# The no-load assumption in the stand-off height of a solder joint

A molten joint of volume $V$ connects a lower circular pad of radius $a$ to an upper one of radius $b$. The premises are:

- The pads are rigid, parallel and coaxial, and the upper pad is free to move vertically.
- The solder wets each pad out to its edge, where the contact line stays pinned.
- The melt is weightless and at rest, with uniform surface tension $\gamma$ and a smooth axisymmetric profile $r(z)$, where $z$ points upward.
- The upper pad carries no load.

The stand-off height is then

$$h=2\sqrt{s}\,\sinh\left[\frac{1}{3}\,\operatorname{arsinh}\left(\frac{3}{\pi}\,\frac{V}{s^{3/2}}\right)\right],\qquad s=a^2+b^2. \tag{1}$$

We drop the last premise, put a downward force $F$ on the upper pad, and find the change $\delta h$ to first order in $F$. Throughout, $h$ means the unloaded height. At each prompt, write down an answer before reading on.

## 1. Where the load enters

> **Predict.** Cut the joint horizontally at height $z$. Which forces act on everything above the cut?

The melt is weightless, so its excess pressure $p$ over the surroundings is uniform and pushes upward with the force $\pi r^2p$. Define the tilt $\theta$ of the surface by $r'=-\tan\theta$, with a prime for $d/dz$. Surface tension pulls downward with $2\pi\gamma r\cos\theta$, and the load adds $F$. Equilibrium requires

$$\pi r^2p-2\pi\gamma r\cos\theta=F.$$

With the two lengths $L=2\gamma/p$ and $f=F/(2\pi\gamma)$, this reads

$$\cos\theta=\frac rL-\frac fr. \tag{2}$$

Put $u=r^2$. Since $r^2/\cos^2\theta=u+u'^2/4$, equation (2) gives

$$u+\frac{u'^2}{4}=\frac{L^2}{(1-fL/u)^2}. \tag{3}$$

> **Predict.** What shape solves (3) when $f=0$?

The right side becomes a constant, and this is where the no-load assumption enters. Call the unloaded value of $L$ by the name $R$. The solution is the sphere $u_0=R^2-z^2$, with the origin at its centre. The constant solution $u=R^2$ is rejected, because the Young–Laplace law gives that cylinder the pressure $\gamma/R$ instead of $2\gamma/R$.

The pads lie at $z_1$ and $z_2=z_1+h$, with $a^2=R^2-z_1^2$ and $b^2=R^2-z_2^2$. Hence

$$z_2=\frac{h^2+a^2-b^2}{2h},\qquad R^2=b^2+z_2^2,$$

and the volume is

$$V=\pi\int_{z_1}^{z_2}u_0\,dz=\frac{\pi h}{2}\left(s+\frac{h^2}{3}\right).$$

Substituting $h=2\sqrt s\,\sinh t$ and using $\sinh(3t)=3\sinh t+4\sinh^{3}t$ turns this cubic into $\sinh(3t)=\frac{3}{\pi}\,\frac{V}{s^{3/2}}$, which is (1).

## 2. The shape under a small load

> **Predict.** Can the loaded joint be a lower spherical segment with a different radius?

It cannot. The segment volume rises monotonically with height, so $V$, $a$ and $b$ leave a spherical segment just one height. A change of height requires a departure from the sphere.

We expand (3) in $fL/u$. On the unloaded joint $u$ is smallest at the smaller pad, so the added premise is

$$\varepsilon=\frac{|f|R}{\min(a,b)^2}\ll1.$$

Write $u=u_0+w$, $L=R+\delta L$ and $x=z/R$. The first-order terms of (3) are

$$w-x\frac{dw}{dx}=2R\,\delta L+\frac{2fR}{1-x^2}.$$

The homogeneous equation is solved by $x$. The function $-x\operatorname{artanh}x$, inserted on the left, yields $1/(1-x^2)-1$. The smooth solution is therefore

$$w=A+Bx-2fR\,x\operatorname{artanh}x, \tag{4}$$

where $A=2R(\delta L+f)$ and $B$ is free. The first two terms resize and shift the sphere, and the third deforms it.

## 3. The change in height

> **Predict.** The unknowns are $A$, $B$ and $\delta h$. Which three conditions fix them?

Both contact lines stay pinned, and the volume is conserved. Keep the lower pad at $z_1$, move the upper one to $z_2+\delta h$, and write $x_i=z_i/R$. With $u_0'=-2z$, the conditions to first order are

$$w(x_1)=0,\qquad w(x_2)=2Rx_2\,\delta h,\qquad R\int_{x_1}^{x_2}w\,dx+b^2\,\delta h=0. \tag{5}$$

The integral of the linear part of (4) equals the interval length times the mean of its end values. For the remaining part, use

$$\int x\operatorname{artanh}x\,dx=\tfrac{1}{2}\left[(x^2-1)\operatorname{artanh}x+x\right].$$

With the abbreviation $\Lambda=\operatorname{artanh}x_2-\operatorname{artanh}x_1$, the two parts combine to

$$\int_{x_1}^{x_2}w\,dx=\frac{x_2-x_1}{2}\left[w(x_1)+w(x_2)\right]+fR\left[(1-x_1x_2)\Lambda-(x_2-x_1)\right].$$

The constants $A$ and $B$ now appear through the end values alone. Inserting (5) and $b^2=R^2(1-x_2^2)$ gives

$$(1-x_1x_2)\,\delta h=-f\left[(1-x_1x_2)\Lambda-(x_2-x_1)\right].$$

> **Predict.** Divide by $1-x_1x_2$. Which function of $\Lambda$ appears?

By the subtraction theorem, $(x_2-x_1)/(1-x_1x_2)=\tanh\Lambda$. The corresponding theorem for the hyperbolic cosine gives $\cosh\Lambda=(R^2-z_1z_2)/(ab)$. Squaring $h=z_2-z_1$ shows that $R^2-z_1z_2=(h^2+s)/2$. The first correction is thus

$$\boxed{\;\delta h=-\frac{F}{2\pi\gamma}\left(\Lambda-\tanh\Lambda\right),\qquad\cosh\Lambda=\frac{h^2+a^2+b^2}{2ab}\;} \tag{6}$$

Because $\Lambda>0$, we have $\Lambda>\tanh\Lambda$, and a downward load lowers the pad. The joint acts as a spring with $\delta h=-F/k$ and stiffness

$$k=\frac{2\pi\gamma}{\Lambda-\tanh\Lambda}.$$

The surface tension, absent from (1), sets the scale of the correction.

## 4. Its size for a flip-chip bump

Take a model of a molten eutectic Sn–Pb bump whose volume is that of a sphere of diameter 100 µm. Assume a surface tension of 0.5 N/m and pad radii $a$ = 45 µm and $b$ = 40 µm. All the numbers below belong to this model.

Equation (1) gives $h$ = 65.8 µm, and the sphere radius is $R$ = 53.9 µm. Equation (6) gives $\Lambda$ = 1.43 and $\Lambda-\tanh\Lambda$ = 0.538, so $k$ = 5.84 N/m.

For the load, assume a square die of side 10 mm, thickness 500 µm and density 2300 kg/m³. With a gravitational acceleration of 9.81 m/s² it weighs 1.13 mN. Let identical joints share this weight equally, either in a full array of 40 by 40 or in the outer ring of that array.

> **Predict.** In which layout does the stand-off fall by more than 1 percent?

| Quantity | Full array | Outer ring |
|---|---|---|
| Number of joints | 1600 | 156 |
| Load per joint $F$ (µN) | 0.705 | 7.23 |
| Expansion parameter $\varepsilon$ | 0.0076 | 0.078 |
| Drop $-\delta h$ from (6) (µm) | 0.121 | 1.24 |
| Relative drop (percent) | 0.18 | 1.9 |

The ring exceeds 1 percent and the full array does not. To first order, the dividing load is 1 percent of $kh$, or 3.84 µN per joint.

The full array stays below 1 percent over the whole range of bump sizes in the figure, while the ring does so only for the smallest bumps, which are flat and stiff. The curves show the relative drop $-\delta h/h$ from (1) and (6) against the diameter of a sphere of volume $V$. The pad radii $a$ = 45 µm and $b$ = 40 µm, the surface tension and the two loads per joint are held at the values above.

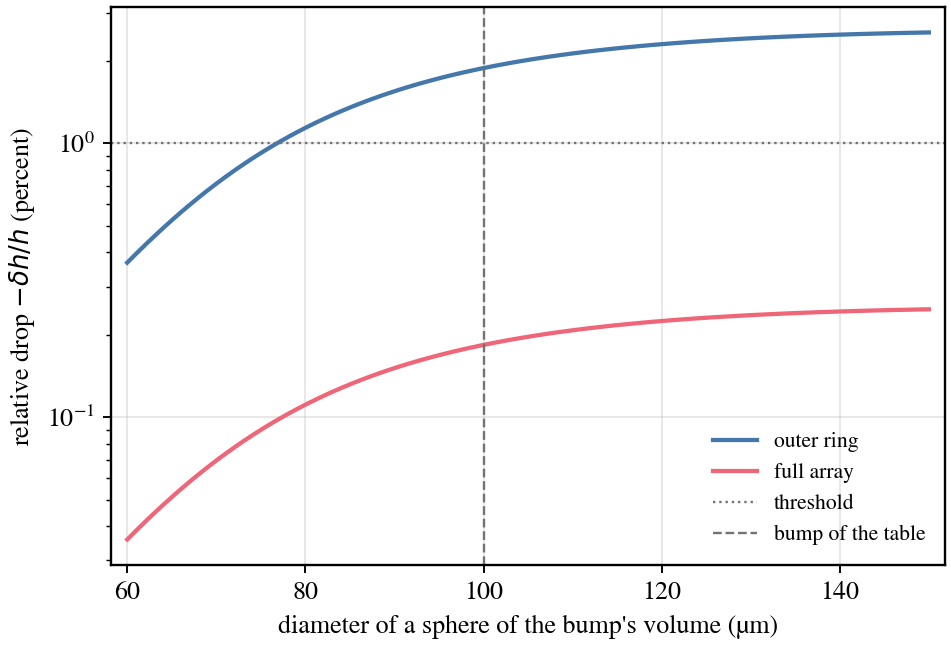

## 5. Checking the first order

To measure what the expansion leaves out, solve (2) as a quadratic in $r$ and use $dz=-dr/\tan\theta$:

$$r=\frac L2\left(\cos\theta+S\right),\qquad dz=\frac{r\cos\theta}{S}\,d\theta,\qquad S=\sqrt{\cos^2\theta+\frac{4f}{L}}.$$

The end angles follow from (2) at $r=a$ and $r=b$. The widest section of this joint lies between the pads, so $\theta$ is negative at the lower pad and positive at the upper. Solving $\pi\int r^2dz=V$ numerically fixes $L$, and $\int dz$ is then the loaded height.

The resulting drops are 0.120 µm for the array and 1.20 µm for the ring. Equation (6) overstates them by 0.35 and 3.5 percent, a relative error smaller than $\varepsilon$ in each case.

> **Predict.** Halve every length of the joint, keeping $F$ and $\gamma$ fixed. What happens to the correction?

The quantity $\Lambda$ depends on ratios of lengths, so $k$ and the first-order $\delta h$ are unchanged. The height $h$ is halved, and the relative correction to (1) doubles.